Dear colleague,

The yield stress of a bond layer much thinner than its gradient length rests on an assumption that is easy to pass over: that plastic flow is rate-independent. If the dissipation instead grows as the power 1 + m of the rate, the thin-film law t = 2(L/h)t₀ is raised by the relative amount m ln[2L/(mh)]. The logarithm contains 1/m, so the correction is larger than m itself. Here is where it comes from, and what it does to a model bond layer.

1. The rate-independent result

Let the film occupy −h/2 < x < h/2 and be sheared parallel to its faces by a stress t, which equilibrium makes uniform through the thickness. The plastic shear rate is g(x) ≥ 0, and a prime means d/dx. The dissipation per volume is

D = t₀ρ, with ρ = √(g² + L²g′²).

Outside both faces g = 0. If g has a finite value at a face, it must drop to zero there. A ramp of vanishing width then dissipates t₀Lg per area, and this counts as part of the film's power. I leave out stored energy and hardening. The film yields at the smallest t for which some g satisfies t∫g dx = total dissipation. Write t = Tt₀.

To find T, choose an angle θ(x) that runs from −π/2 at one face to π/2 at the other and obeys

L cos θ θ′ = T − cos θ, with T > 1.

For any g, the Cauchy–Schwarz inequality gives ρ ≥ g cos θ − Lg′ sin θ. Integrate this over the film, and integrate the last term by parts. The boundary term is −L[g(h/2) + g(−h/2)], which the two face contributions cancel. What remains is

total dissipation / t₀ ≥ ∫g (cos θ + L cos θ θ′) dx = T∫g dx.

So no flow is possible below Tt₀. Equality needs Lg′ = −g tan θ, and g = C/(T − cos θ), with C a positive constant, satisfies it. Hence Tt₀ is the yield stress. The thickness follows from the equation for θ:

h/L = ∫ cos θ/(T − cos θ) dθ from −π/2 to π/2
 = [4T/√(T² − 1)] arctan √[(T + 1)/(T − 1)] − π.

For large T the integral tends to 2/T, so T tends to 2L/h in thin films. For T near 1 the arctangent tends to π/2 and h/L grows as 2π/√[2(T − 1)], so T approaches 1 + 2π²L²/h² in thick films.

2. Where rate independence enters

It enters at the faces. The ramp has a finite cost because D is of first degree in the rates: halving the width of a ramp doubles g′ and leaves the product of width and dissipation unchanged. The solution makes full use of this. At the faces g = C/T, at the centre g = C/(T − 1), so the ratio of face to centre value is (T − 1)/T. For large T the profile is nearly a block with two sharp edges.

The edges also carry most of the power. Their share is 2Lg(h/2)/(T∫g dx). Since the mean of g is at most its centre value, this share is at least (2L/h)(T − 1)/T², which tends to 1 in the thin limit.

Now let the dissipation be

D = t₀ρ(ρ/r)^m, with m > 0.

Here r is a fixed reference rate. I set the imposed mean plastic rate equal to r, so that t₀ is the stress for uniform flow without gradients at that same rate. A ramp of height g and small width w now costs t₀Lg[Lg/(rw)]^m per area, which diverges as w → 0. The sharp edges are forbidden for every positive m, however small. One therefore can't find the correction by putting the old profile into the new dissipation: the answer would be infinite. The edges have to be allowed to spread.

3. The first correction

Take the stresses conjugate to g and g′ from the potential φ = D/(1 + m):

q = ∂φ/∂g, k = ∂φ/∂g′, with the balance t = q − k′.

Now g = 0 at both faces. Multiplying the balance by g and integrating gives t∫g dx = ∫D dx. The balance is also the condition for ∫D dx to be least at a given mean rate, and D is convex. Therefore

T = min ∫ρ^(1+m) dx / (h r^(1+m)), with ∫g dx = rh.

Begin with the gradient part, ρ ≥ L|g′|. Integration by parts gives rh = −∫x g′ dx, and Hölder's inequality with exponents 1 + m and (1 + m)/m bounds the right-hand side. The result is

∫(L|g′|)^(1+m) dx / (h r^(1+m)) ≥ A,
A = (2L/h)^(1+m) (2 + 1/m)^m.

Equality holds when |g′| is proportional to |x|^(1/m), that is, for

g = r [(1 + 2m)/(1 + m)] [1 − |2x/h|^(1+1/m)].

This is the old block with its edges rounded. The rate falls to half its centre value at a distance (h/2)[1 − 2^(−m/(1+m))] from each face, which for small m is (h/2)m ln 2.

Since ρ ≥ L|g′|, A is a lower bound on T. For an upper bound, insert the rounded profile into the full dissipation. There ρ ≤ g + L|g′|. Measure functions by the norm ‖f‖ = (∫|f|^(1+m) dx)^(1/(1+m)). Because g starts from zero at each face, Hölder's inequality on each half of the film gives ‖g‖ ≤ (h/2)‖g′‖. The triangle inequality then gives ‖ρ‖ ≤ (1 + h/2L) L‖g′‖, and so

(2 + 1/m)^m (2L/h)^(1+m) ≤ T ≤ (2 + 1/m)^m (1 + 2L/h)^(1+m).

The ratio of the two bounds tends to 1 as h/L → 0 at fixed m, so A is the thin-film law with rate dependence. Compare it with 2L/h:

ln[A/(2L/h)] = m ln[2L/(mh)] + m ln(1 + 2m).

When m and m ln[2L/(mh)] are both small, the leading terms are

T ≈ (2L/h) {1 + m ln[2L/(mh)]}.

This is the first correction. It vanishes as m → 0, but its slope in m is infinite there, because the edge width shrinks in proportion to m while the gradient in the edge grows as 1/m. The correction is the rate sensitivity multiplied by the logarithm of the gradient term in the edge, measured in units of the mean rate.

4. Size in the bond layer

For your gold bond layer I use a model metal layer of thickness h = 200 nm. Its gradient length L = 4000 nm, rate exponent m = 0.02 and stress t₀ = 5 MPa are assumed, so the numbers below belong to the model and aren't measured properties of gold. The layer is thin in the required sense: 2L/h = 40.

Quantity | Value
Rate-independent T, from the full formula | 40.79
Least share of its power spent at the two sharp edges | 95.7 %
First correction, m ln[2L/(mh)] | 15.2 %
Lower bound on T with rate dependence | 46.60
Upper bound on T with rate dependence | 47.79
Distance from a face at which the rounded profile is halved | 1.35 nm

Relative to the full rate-independent formula, the bounds put the increase between 14.3 % and 17.2 %. The first correction lies inside this interval. In stress, the rate-independent model yields at 204 MPa, while the rate-dependent one needs between 233 and 239 MPa at the same mean rate. The correction is thus several times m: the logarithm multiplies the assumed exponent by 7.60.

The rate exponent m is varied in the plot at fixed h = 200 nm and L = 4000 nm, which shows the bounds on the increase of T over its rate-independent value, together with the first correction and m itself. The first correction rises steeply from zero and stays far above m. At the larger exponents it falls below the lower bound, so there it underestimates the increase.

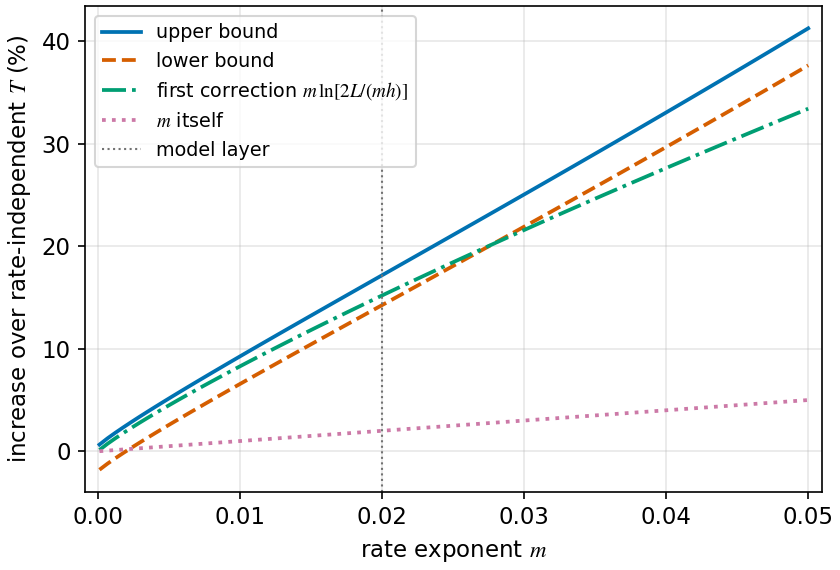

5. What this means for your data

First, the thickness slope is a weak witness. At equal mean rate, the thin-film stress varies as h^(−(1+m)). In the model, the slope of ln t against ln h moves from −1 to −1.02, a change of m, whereas the level of the line moves by m ln[2L/(mh)]. A slope close to −1 therefore doesn't establish that the prefactor is 2L.

Second, the shift passes directly into the fitted length. If you read L from t = 2(L/h)t₀, you obtain th/(2t₀), which is at least LA/(2L/h). For the model layer this is 4660 nm, although the length put in was 4000 nm.

Third, you can obtain m from the same film. If the mean rate is multiplied by λ, the minimising g is multiplied by λ and ∫D dx by λ^(1+m). The stress is the power divided by the rate, so it changes by λ^m at every thickness. A rate change on one film thus gives m = Δ ln t/Δ ln(rate). With t₀ taken at the same mean rate as the thin-film test, the thin-film law can then be solved for the length:

L = (h/2) [(t/t₀)(2 + 1/m)^(−m)]^(1/(1+m)).

Because A is a lower bound on T, this L is an upper bound on the model's gradient length. The upper bound on T supplies the matching lower one, which is smaller by exactly h/2. Within the model, your measured stress therefore fixes the gradient length to within half the film thickness.